Purge time lengthened by reversible wall adsorption

RESULT

A chamber of volume V and wall area A contains a gas of number density n and is pumped at the volume flow Q. The walls take up molecules and release them unchanged. With sticking probability s, mean molecular speed v and mean surface residence time τ, fast wall exchange makes the density fall as exp(−t/t_w), where

t_w = (V/Q)(1 + K),  K = ¼ A s v τ/V.  (1)

The number K is the ratio of adsorbed molecules to gas molecules at balance. "Fast" means that ε = τ/t_w is small compared with 1. The time t_p in which the density falls from n₀ to n₀/r, with r > 1, then follows from

t_p ≈ t_w ln r,  (2)

and for every ε < 1 and K > 0 it obeys the bounds

t_w [ln r + ln(1 − ε)] < t_p < t_w (1 + ε) ln r.  (3)

For fixed r both bounds, divided by t_w ln r, tend to 1 as ε tends to 0. This is the precise sense of (2).

PREMISES AND CONVENTIONS

1. The gas density n is uniform in the chamber. The molecules have a Maxwell velocity distribution at the wall temperature T, also where they strike the wall.

2. From t = 0 no further molecules of the species enter. Molecules leave through the pump at the rate Qn, with Q constant and measured at chamber conditions.

3. A molecule that strikes the wall adsorbs with the constant probability s. The coverage is low enough for s not to depend on it.

4. Each adsorbed molecule desorbs with the constant probability 1/τ per unit time, independently of the others. Its mean residence time is therefore τ. No molecule reacts or stays permanently.

5. The dose before t = 0 lasted long enough for adsorption and desorption to balance at the density n₀.

The adsorbed number per unit wall area is σ. All time constants below are defined by a decay exp(−t/time constant), and ln is the natural logarithm.

PROOF

Step 1: the rate of wall uptake

Let u be the velocity component towards the wall and m the molecular mass. The number of hits per unit area and time is n times the integral of u over the normalised distribution of u for u > 0. With b² = k_B T/m,

n ∫₀^∞ u exp(−u²/(2b²)) du / (√(2π) b) = n b/√(2π).

The mean speed of the Maxwell distribution is v = √(8/π) b = √(8k_B T/(πm)). Dividing b/√(2π) by this v gives 1/4, so the hit rate is nv/4. By premise 3 the uptake per unit area is s n v/4, and by premise 4 the release per unit area is σ/τ.

Step 2: the two balances

Counting molecules in the gas and on the wall gives

V dn/dt = −Qn − A s v n/4 + Aσ/τ,
dσ/dt = s v n/4 − σ/τ.

Introduce the adsorbed number per unit chamber volume, w = Aσ/V, and the abbreviations

t₀ = V/Q,  a = ¼ A s v/V,  K = aτ.

Here t₀ is the time constant of the chamber without adsorption, and a is the probability per unit time that a gas molecule adsorbs. The balances become

dn/dt = −(1/t₀ + a) n + w/τ,  (4)
dw/dt = a n − w/τ.  (5)

Step 3: the result from balance at the wall

If exchange is so fast that the wall stays in balance with the gas, the two terms on the right of (5) are nearly equal, and w ≈ aτn = Kn. The total number of molecules per unit volume is then n + w ≈ (1 + K)n. The sum of (4) and (5) contains no exchange terms:

d(n + w)/dt = −n/t₀.  (6)

Inserting the balance value gives (1 + K) dn/dt ≈ −n/t₀, which is an exponential decay with time constant t₀(1 + K) = t_w. The pump sees the gas density alone, but it must remove the adsorbed molecules as well. The steps that follow replace the assumed balance by bounds.

Step 4: the time constants of the full equations

Insert n and w proportional to exp(−t/θ) into (4) and (5). A nonzero solution requires

(1/t₀ + a − 1/θ)(1/τ − 1/θ) − a/τ = 0.

Multiplication by θ²t₀τ and the use of aτ = K give

f(θ) = θ² − (t_w + τ)θ + t₀τ = 0.  (7)

The function f is a parabola that opens upwards. Its value at θ = 0 is t₀τ > 0. At the two times t_w and τ it has the same negative value:

f(t_w) = −τt_w + t₀τ = −K t₀τ,
f(τ) = −t_wτ + t₀τ = −K t₀τ.

Hence (7) has two different positive roots t₂ < t₁, and both t_w and τ lie between them. The sum and the product of the roots follow from the coefficients:

t₁ + t₂ = t_w + τ,  t₁t₂ = t₀τ.  (8)

The slow root is

t₁ = ½ { t_w + τ + √[(t_w + τ)² − 4τt₀] }.  (9)

Because t₂ is positive, the sum in (8) gives t₁ < t_w + τ. Together with the position of t_w and τ between the roots, this yields

max(t_w, τ) < t₁ < t_w + τ.  (10)

The slow time constant therefore exceeds t_w by less than the fraction ε = τ/t_w.

A closer estimate follows from writing (7) for θ = t₁ as t₁(t₁ − t_w) = τ(t₁ − t₀), so that

t₁ − t_w = τ(1 − t₀/t₁).

Since t₁ > t_w = t₀(1 + K), the bracket is larger than K/(1 + K) and smaller than 1. Thus

τK/(1 + K) < t₁ − t_w < τ.  (11)

Step 5: the weight of the slow decay

The two roots differ, so the density is a sum of two exponentials. Let α be the weight of the slow one:

n(t)/n₀ = α exp(−t/t₁) + (1 − α) exp(−t/t₂).  (12)

Premise 5 gives w = Kn₀ at t = 0. The exchange terms in (4) then cancel, and the initial slope is dn/dt = −n₀/t₀. Differentiating (12) at t = 0 gives

α/t₁ + (1 − α)/t₂ = 1/t₀.

Multiply by t₁t₂ = t₀τ to obtain αt₂ + (1 − α)t₁ = τ, and solve for α:

α = (t₁ − τ)/(t₁ − t₂),  1 − α = (τ − t₂)/(t₁ − t₂).  (13)

Both weights are positive because t₂ < τ < t₁. Moreover t₁ − t₂ < t₁, so

α > 1 − τ/t₁ > 1 − τ/t_w = 1 − ε.  (14)

The second inequality uses t₁ > t_w. The slow exponential thus carries nearly the whole density when ε is small.

Step 6: the bounds on the purge time

Both terms of (12) are positive and decrease, so n reaches n₀/r at one time t_p.

Upper bound. For t > 0, exp(−t/t₂) is smaller than exp(−t/t₁). Equation (12) then gives n < n₀ exp(−t/t₁). At t = t_p this reads 1/r < exp(−t_p/t₁), or t_p < t₁ ln r. With (10), t_p < (t_w + τ) ln r = t_w(1 + ε) ln r.

Lower bound. Dropping the fast term from (12) gives 1/r > α exp(−t_p/t₁), or t_p > t₁ ln(αr). By (14), t_p > t₁ ln[(1 − ε)r] for ε < 1. If (1 − ε)r > 1, the logarithm is positive and t₁ may be replaced by the smaller t_w. If (1 − ε)r ≤ 1, the lower bound in (3) is zero or negative and holds because t_p > 0. This completes the proof of (3).

CONSEQUENCES

When exchange is fast

Inserting t_w = (V/Q)(1 + K) into the definition of ε gives

1/ε = V/(Qτ) + A s v/(4Q).  (15)

Exchange is fast if at least one term on the right is large. The first is large when molecules stay on the wall for a time much shorter than V/Q. The second is large when the wall takes up gas much faster than the pump does. A long residence time is therefore compatible with fast exchange, provided that A s v/4 is much larger than Q.

Pumping harder

At fixed V, A, s, v and τ, the time t_w is inversely proportional to Q, while (15) makes ε proportional to Q. A larger pumping speed shortens t_w but carries the chamber away from fast exchange. By (10) the slow time constant stays above τ at every Q. In the limit of large Q, t₀ and t_w tend to zero and (9) gives t₁ → τ. Desorption then sets the tail.

Heating the wall

Suppose that s is constant and that τ is proportional to exp(E/(k_B T)), with a constant desorption energy E and a constant prefactor. Since v is proportional to √T,

d ln K/dT = 1/(2T) − E/(k_B T²) = −(E − k_B T/2)/(k_B T²).  (16)

Under these assumptions heating lowers K, and with it t_w at fixed V and Q, whenever E > k_B T/2.

Exposure during the purge

Integrate (6) from t = 0 to infinity. Both n and w vanish at late times, and n + w starts at (1 + K)n₀. Hence

∫₀^∞ n dt = t₀(1 + K)n₀ = n₀t_w.  (17)

This equality does not require fast exchange. Under premises 1 to 5, t_w is the integrated residual density divided by the initial density for any ε. Multiplication by v/4 gives the number of molecules that strike unit area of a surface in the chamber after the inlet closes, n₀t_w v/4. Under the same premises, reversible wall adsorption thus multiplies the exposure integrated over the complete decay by 1 + K at fixed n₀, V and Q.

NUMERICAL ILLUSTRATION: BCl₃ IN A SMALL HEATED-WALL REACTOR

A model reactor has the volume V = 1000 cm³ and the wall area A = 600 cm². Gas and wall are at T = 400 K. The chamber is evacuated without a carrier gas at Q = 10000 cm³/s. The initial BCl₃ partial pressure is p₀ = 0.01 Pa, and it is to fall by the factor r = 1000. The molecular mass is 117.16 amu.

The wall is described by an assumed sticking probability s = 0.1, an assumed residence time τ = 0.01 s and an assumed adsorption-site density of 5 × 10¹⁴ cm⁻². The results below belong to this model wall.

Mean speed: v = √(8k_B T/(πm)) = 269 m/s.

Time constant without adsorption: t₀ = V/Q = 0.100 s.

Ratio of adsorbed to gaseous molecules: K = ¼ A s v τ/V = 4.03.

Time constant with adsorption: t_w = t₀(1 + K) = 0.503 s.

Test of linearity. The initial density is n₀ = p₀/(k_B T), and balance at the wall gives σ₀ = ¼ s v τ n₀ = 1.22 × 10¹³ cm⁻². This occupies 2.43 percent of the sites. The coverage does not rise later: at w = Kn₀, (5) gives dw/dt = a(n − n₀) ≤ 0. If uptake is proportional to the fraction of free sites, this percentage is also the largest relative reduction of s.

Test of fast exchange. The parameter ε = τ/t_w is 0.0199. Equation (9) gives the slow time constant t₁ = 0.511 s, which lies between t_w and t_w + τ as (10) requires.

Purge time. Equation (2) gives t_p ≈ t_w ln r = 3.48 s. Solving (12) for n = n₀/r gives 3.52 s, a difference of 1.36 percent relative to (2). The bounds (3) are 3.47 s and 3.55 s. Without wall adsorption the same pressure ratio would take t₀ ln r = 0.691 s.

Step 6 is illustrated by the purge time t_p and its bounds (3), all divided by t_w ln r and plotted against the pumping speed Q, with r = 1000, τ = 0.01 s and the other data of the model reactor held fixed. The bounds close in on 1 as Q, and with it ε, decreases. Towards larger Q they spread apart, and the full result rises above 1, so that (2) increasingly underestimates the purge time.

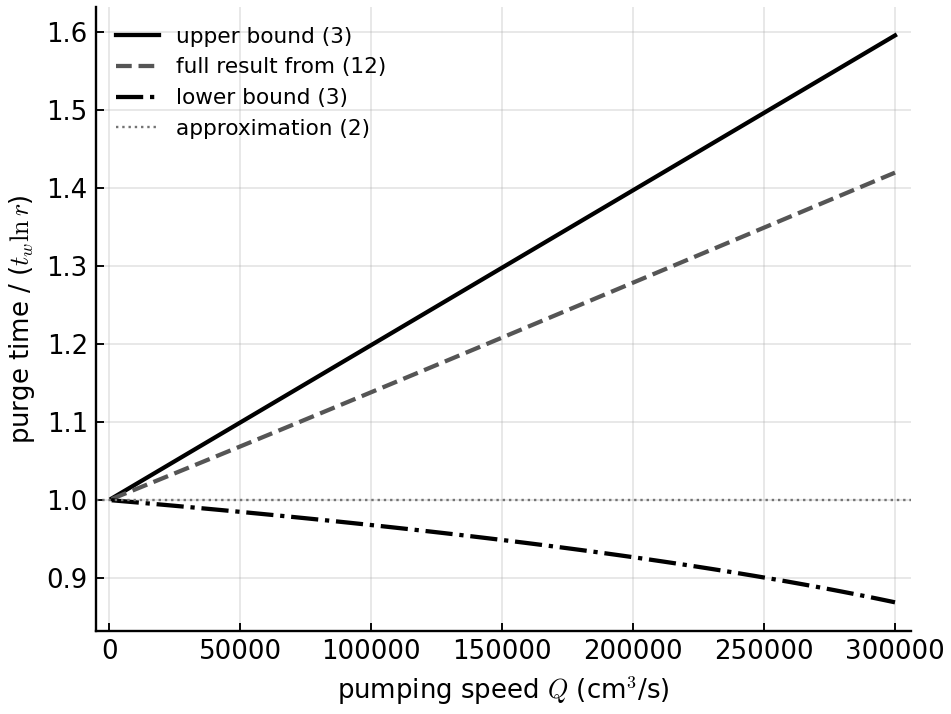

Reversible adsorption on the model wall therefore lengthens the BCl₃ purge from 0.691 s to 3.52 s. By (17), the pressure integrated over the complete decay is p₀t_w = 0.00503 Pa s.